# Choosing a temperature for gating graphene

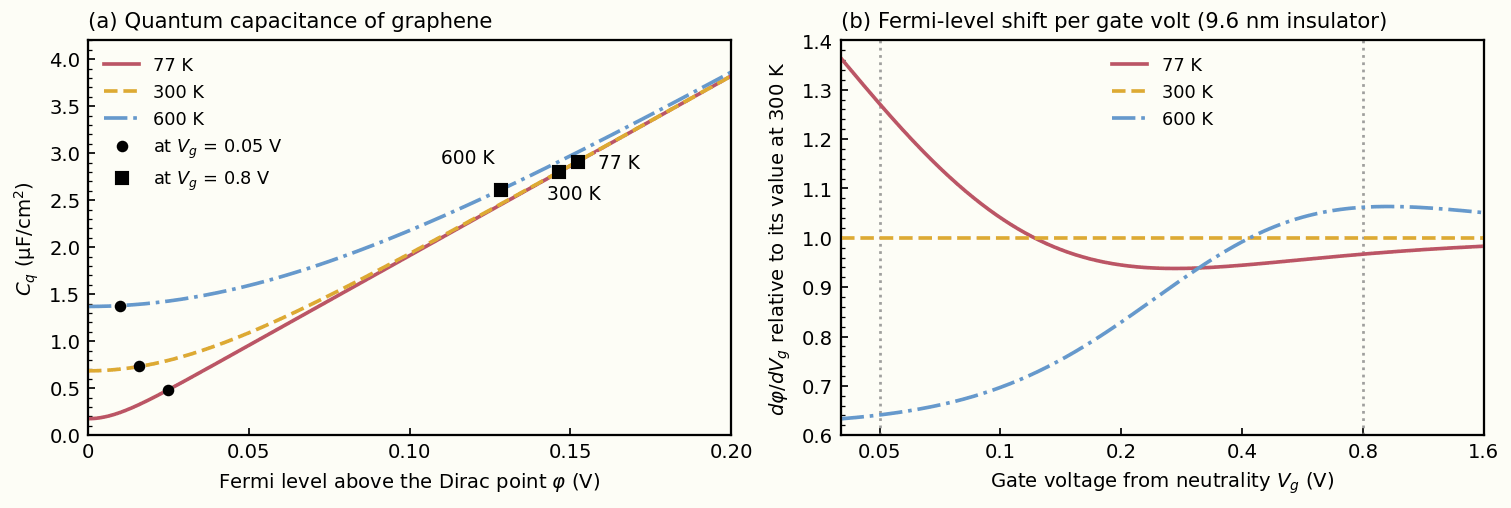

How far does the Fermi level of graphene move when the gate voltage changes by a small amount? Panel (b) compares three temperatures for a calculated sheet with ideal linear bands, on a 9.6 nm insulator with the permittivity of silicon dioxide. Follow the uppermost curve from left to right. It is first the 77 K curve, then the 300 K line, then the 600 K curve. The two crossings with the dashed line mark the gate voltages at which the best choice changes. The third crossing, below that line, only changes which temperature is worst.

The response is a capacitive divider,

$$\frac{d\varphi}{dV_g}=\frac{C_{ox}}{C_{ox}+C_{trap}+C_q},$$

where $\varphi$ is the Fermi level above the Dirac point, in volts, and $V_g$ is the gate voltage from neutrality. The insulator and trap capacitances, $C_{ox}$ and $C_{trap}$, add up to 0.43 µF/cm² at every temperature. Only the quantum capacitance $C_q$ can therefore change the ranking.

Start with the circles in panel (a), at $V_g=0.05$ V. They give $C_q\approx0.48$ µF/cm² at 77 K and 0.73 µF/cm² at 300 K. The ratio of the responses is

$$\frac{0.43+0.73}{0.43+0.48}\approx1.27,$$

which is the height of the 77 K curve at the left dotted line in (b). Near neutrality, cold wins because few thermal carriers are present to screen the gate.

Now do the same with the squares, at $V_g=0.8$ V. The 600 K square is the lowest of the three, although its curve lies above the others at every $\varphi$. It is low because it sits further to the left, and the reason is an area. Integrating the divider relation gives

$$C_{ox}V_g=\int_0^{\varphi}\left(C_{ox}+C_{trap}+C_q\right)d\varphi'.$$

At a given gate voltage, all three temperatures must therefore cover the same area under their curves, each raised by the same constant. The hot curve collects much of its area close to the Dirac point, so it stops at a smaller $\varphi$. Once the curves have nearly merged, a smaller $\varphi$ means a smaller $C_q$, and hence a larger response to the next increment of gate voltage.

Heating thus does two opposing things: it raises $C_q$ at fixed $\varphi$, and it lowers the $\varphi$ reached at fixed $V_g$. The first dominates near neutrality, the second far from it, and 300 K has the best balance of the three in between. The hot advantage remains modest because the extra area stops growing where the curves merge, while the total area keeps increasing with $V_g$.

The cold advantage is the more fragile one in practice. Charge puddles, absent from this model, would fill in the deep 77 K minimum of $C_q$ and reduce the lead near neutrality.

Time and hardware: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
